# Two centres, two Slater orbitals

**Student:** I want the π overlap of two neighbouring carbon atoms in graphene, and the resonance integral that goes with it. Why should a calculation on H₂⁺ help me?

**Lecturer:** Because one model contains both. Take one electron, two fixed centres $a$ and $b$ of charge $Z$ at $z=-R/2$ and $z=+R/2$, and one orbital on each. In atomic units (bohr and hartree), the nonrelativistic Hamiltonian without the repulsion of the centres is

$$H=-\tfrac12\nabla^2-\frac{Z}{r_a}-\frac{Z}{r_b}.$$

Use either a pair of normalised $1s$ Slater orbitals or a pair of $2p\pi$ orbitals,

$$\chi_s=\sqrt{\zeta^3/\pi}\;e^{-\zeta r},\qquad \chi_\pi=\sqrt{\zeta^5/\pi}\;x\,e^{-\zeta r}.$$

Here $r$ is measured from the orbital's own centre, both centres share the exponent $\zeta>0$, and both positive π lobes point along $+x$. Differentiation gives $(-\tfrac12\nabla^2-n\zeta/r)\chi=-\tfrac12\zeta^2\chi$, with $n=1$ for $\chi_s$ and $n=2$ for $\chi_\pi$. I choose $Z=n\zeta$, so that each orbital is an eigenfunction for its own centre.

**Student:** But it is no eigenfunction of $H$. The other centre is still there.

**Lecturer:** Its attraction adds two integrals to the overlap $S$. Calling the orbitals $a$ and $b$, define

$$S=\langle a|b\rangle,\qquad J=\langle a|r_b^{-1}|a\rangle,\qquad K=\langle a|r_a^{-1}|b\rangle .$$

Let $H$ act to the right and use the eigenvalue equation. The diagonal element and the resonance integral are

$$H_{aa}=-\tfrac12\zeta^2-ZJ,\qquad H_{ab}=-\tfrac12\zeta^2S-ZK .$$

The centres are equivalent, so the secular equation is $(H_{aa}-E)^2=(H_{ab}-ES)^2$. Its roots belong to the combinations $a\pm b$:

$$E_\pm=\frac{H_{aa}\pm H_{ab}}{1\pm S}.$$

**Student:** That hides the work in integrals containing distances from two different points. How do they separate?

**Lecturer:** Use prolate spheroidal coordinates: $\mu=(r_a+r_b)/R$ from 1 to infinity, $\nu=(r_a-r_b)/R$ from $-1$ to 1, and the angle $\varphi$ about the axis. With the abbreviation $w=(\mu^2-1)(1-\nu^2)$,

$$dV=(R/2)^3(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi,\qquad x^2=(R/2)^2\,w\cos^2\varphi .$$

Put $p=\zeta R$. The product of the two exponentials is $e^{-p\mu}$, which is free of $\nu$. After the $\varphi$ and $\nu$ integrations we need the functions

$$A_k=\int_1^\infty\mu^ke^{-p\mu}\,d\mu=\frac{k!\,e^{-p}}{p^{k+1}}\sum_{j=0}^k\frac{p^j}{j!},$$

which follow from repeated integration by parts. For the $1s$ pair the angle gives $2\pi$, and

$$S_s=\frac{p^3}{4}\iint(\mu^2-\nu^2)e^{-p\mu}\,d\mu\,d\nu=\frac{p^3}{6}(3A_2-A_0),$$

$$\boxed{S_s=e^{-p}\left(1+p+\frac{p^2}{3}\right).}$$

For the π pair, $\cos^2\varphi$ integrates to $\pi$, and $\int_{-1}^{1}(1-\nu^2)(\mu^2-\nu^2)\,d\nu=\tfrac{4}{15}(5\mu^2-1)$. Therefore

$$S_\pi=\frac{p^5}{32}\iint w\,(\mu^2-\nu^2)e^{-p\mu}\,d\mu\,d\nu=\frac{p^5}{120}(5A_4-6A_2+A_0),$$

$$\boxed{S_\pi=e^{-p}\left(1+p+\frac{2p^2}{5}+\frac{p^3}{15}\right).}$$

Both tend to 1 as $p\to0$, as normalisation requires.

**Student:** The overlap has no Coulomb singularity. Surely $1/r_a$ spoils this for the resonance integral.

**Lecturer:** The volume element cancels it. Since $1/r_a=2\zeta/[p(\mu+\nu)]$, the factor $\mu^2-\nu^2$ becomes $\mu-\nu$. The term odd in $\nu$ integrates to zero, leaving

$$K_s=\zeta p^2A_1=\zeta e^{-p}(1+p),$$

$$K_\pi=\frac{\zeta p^4}{12}(A_3-A_1)=\frac{\zeta}{2}e^{-p}\left(1+p+\frac{p^2}{3}\right).$$

In $J$, the factor $1/r_b$ leaves $\mu+\nu$, and the exponential is $e^{-p(\mu+\nu)}$. Each term is a product of a $\mu$ integral and a $\nu$ integral:

$$J_s=\frac{\zeta p^2}{2}\iint(\mu+\nu)e^{-p(\mu+\nu)}d\mu\,d\nu=\zeta\left[\frac1p-e^{-2p}\left(1+\frac1p\right)\right],$$

$$J_\pi=\frac{\zeta p^4}{16}\iint w\,(\mu+\nu)e^{-p(\mu+\nu)}d\mu\,d\nu=\zeta\left[\frac1p-\frac{3}{2p^3}+e^{-2p}\left(\frac12+\frac2p+\frac{3}{p^2}+\frac{3}{2p^3}\right)\right].$$

**Student:** Show me that these formulas make a bond.

**Lecturer:** For H₂⁺ take the $1s$ pair with $Z=\zeta=1$, so that $p=R$:

$$H_{aa}=-\frac12-\frac1R+e^{-2R}\left(1+\frac1R\right),\qquad H_{ab}=-\frac{S_s}{2}-e^{-R}(1+R).$$

Adding the proton repulsion $1/R$ to $E_+$ gives

$$U(R)=-\frac12+\frac{(1-\tfrac23R^2)\,e^{-R}+(1+R)\,e^{-2R}}{R\,(1+S_s)}.$$

Numerical minimisation gives $R_e=$ 2.49 bohr. The well depth is $D_e=-\tfrac12-U(R_e)=$ 0.0648 hartree, or 1.76 eV.

**Student:** Two basis functions cannot represent an arbitrary wavefunction. What does that depth tell me?

**Lecturer:** It is a bound. By the variational principle, $U(R)$ lies at or above the lowest eigenvalue of $H+1/R$ at each $R$. Both tend to the hydrogen-atom energy $-\tfrac12$ at large $R$, so our $D_e$ is a lower bound on the well depth for this Hamiltonian.

**Student:** Now the carbon pair.

**Lecturer:** As a model of one graphene bond, let $x$ be normal to the sheet and assume $R=$ 1.42 Å and $\zeta=$ 1.625 bohr⁻¹. Then $R=$ 2.68 bohr, $p=$ 4.36 and $S_\pi=$ 0.236. This overlap follows from the orbitals and their separation. The energies also rest on the premise of one electron between charges $Z=2\zeta=$ 3.25, so they are the model's and not graphene's.

| Quantity | H₂⁺, $1s$ pair at $R_e$ | Carbon model, $2p\pi$ pair |
|---|---|---|
| $p$ | 2.49 | 4.36 |
| $S$ | 0.460 | 0.236 |
| $J$ (bohr⁻¹) | 0.392 | 0.344 |
| $K$ (bohr⁻¹) | 0.289 | 0.121 |
| $H_{aa}$ (eV) | -24.26 | -66.31 |
| $H_{ab}$ (eV) | -14.12 | -19.22 |
| $E_--E_+$ (eV) | 7.50 | 7.54 |

**Student:** Could I have saved effort by using the shorter $1s$ overlap formula for carbon?

**Lecturer:** At the same $p$ it gives 0.149 instead of 0.236. The difference $S_\pi-S_s=e^{-p}(p^2+p^3)/15$ is positive for every $p>0$, so you would underestimate the overlap at any separation.

The π overlap stays above the $1s$ overlap as both fall from 1 towards zero, and at large separation it is several times as great. The curves show $S_\pi$ and $S_s$ against $p=\zeta R$, the only parameter on which they depend. The vertical lines mark H₂⁺ at its calculated minimum, $p=$ 2.49, and the carbon model, $p=$ 4.36.

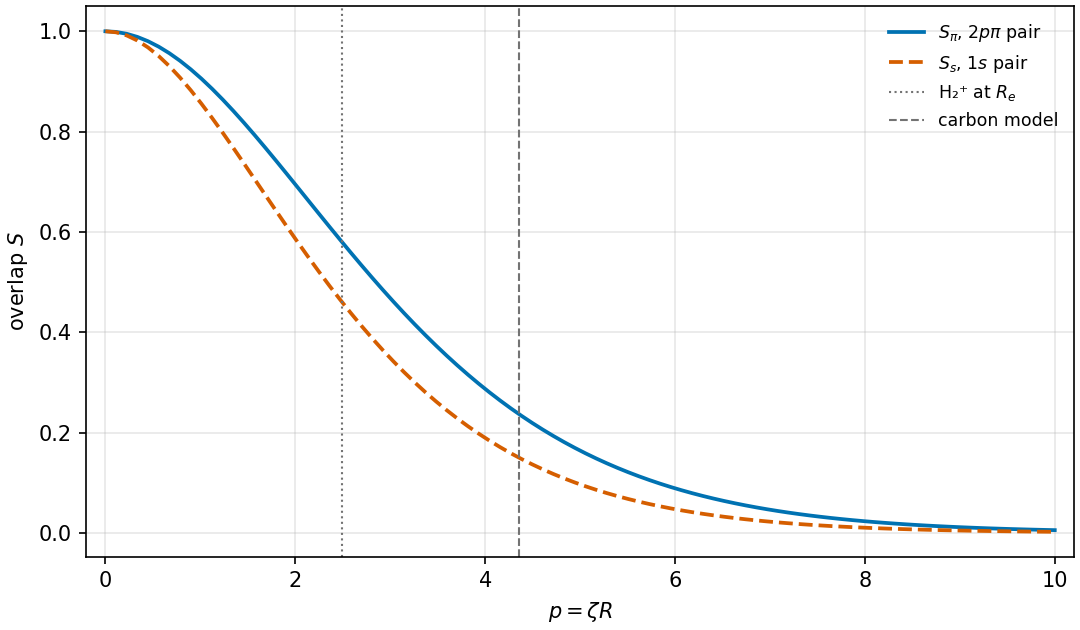

**Student:** I also distrust the last row. I expected a splitting of $2|H_{ab}|$, yet your carbon splitting is smaller than $|H_{ab}|$ itself.

**Lecturer:** Your expectation assumes $S=0$. Subtracting the two roots gives

$$E_--E_+=\frac{2(SH_{aa}-H_{ab})}{1-S^2}=\frac{2Z(K-SJ)}{1-S^2}.$$

Adding a constant $C$ to $H$ adds $C$ to $H_{aa}$ and $CS$ to $H_{ab}$. With overlapping orbitals the resonance integral therefore depends on the zero of energy, whereas $SH_{aa}-H_{ab}$ and the splitting do not.

**Student:** May I at least take $H_{ab}$ proportional to $S$?

**Lecturer:** In this model the factor would have to depend on distance. For both pairs, $H_{ab}/S=-\tfrac12\zeta^2-ZK/S$ tends to $-\tfrac32\zeta^2$ as $p\to0$ and to $-\tfrac12\zeta^2$ as $p\to\infty$.

**Student:** Then is "exponential times polynomial" an accident of these two pairs?

**Lecturer:** Here is the general statement. Take two Slater orbitals, each $r^{n-1}e^{-\zeta r}$ times a real spherical harmonic, with integers $n>l\ge m\ge0$. Let them share $\zeta$ and the azimuthal factor $\cos m\varphi$, and put $N=n_a+n_b$. Then $S$ is $e^{-p}$ times a polynomial in $p$ of degree at most $N-m$. The same holds for $K/\zeta$, with degree at most $N-m-1$.

To prove it, note that each orbital is $w^{m/2}\cos m\varphi\;e^{-\zeta r}$ times a polynomial of degree $n-1-m$ in $r=R(\mu\pm\nu)/2$ and in the axial distance from its centre, $R(\mu\nu\pm1)/2$. With the volume element and normalisation, the overlap integrand is $p^{N+1}e^{-p\mu}$ times a polynomial of degree at most $N$ in $\mu$ that contains the factor $(\mu-1)^m$. Expand it in powers $(\mu-1)^k$, with $m\le k\le N$, and use

$$\int_1^\infty(\mu-1)^ke^{-p\mu}\,d\mu=\frac{k!\,e^{-p}}{p^{k+1}}.$$

The surviving powers are $p^{N-k}$, from $p^0$ up to $p^{N-m}$. In $K$, the factor $1/r_a$ removes one power of $p$ and one degree in $\mu$, which lowers the bound by one.

**Student:** So the $1s$ pair, with $N=2$ and $m=0$, is allowed degrees 2 and 1. The π pair, with $N=4$ and $m=1$, is allowed 3 and 2.

**Lecturer:** Those are the degrees we found in $S_s$, $K_s$, $S_\pi$ and $K_\pi$, so both pairs attain the bounds. The π overlap lacks a $p^4$ term because its integrand vanishes at $\mu=1$, the segment joining the centres, which lies in the nodal plane of both orbitals.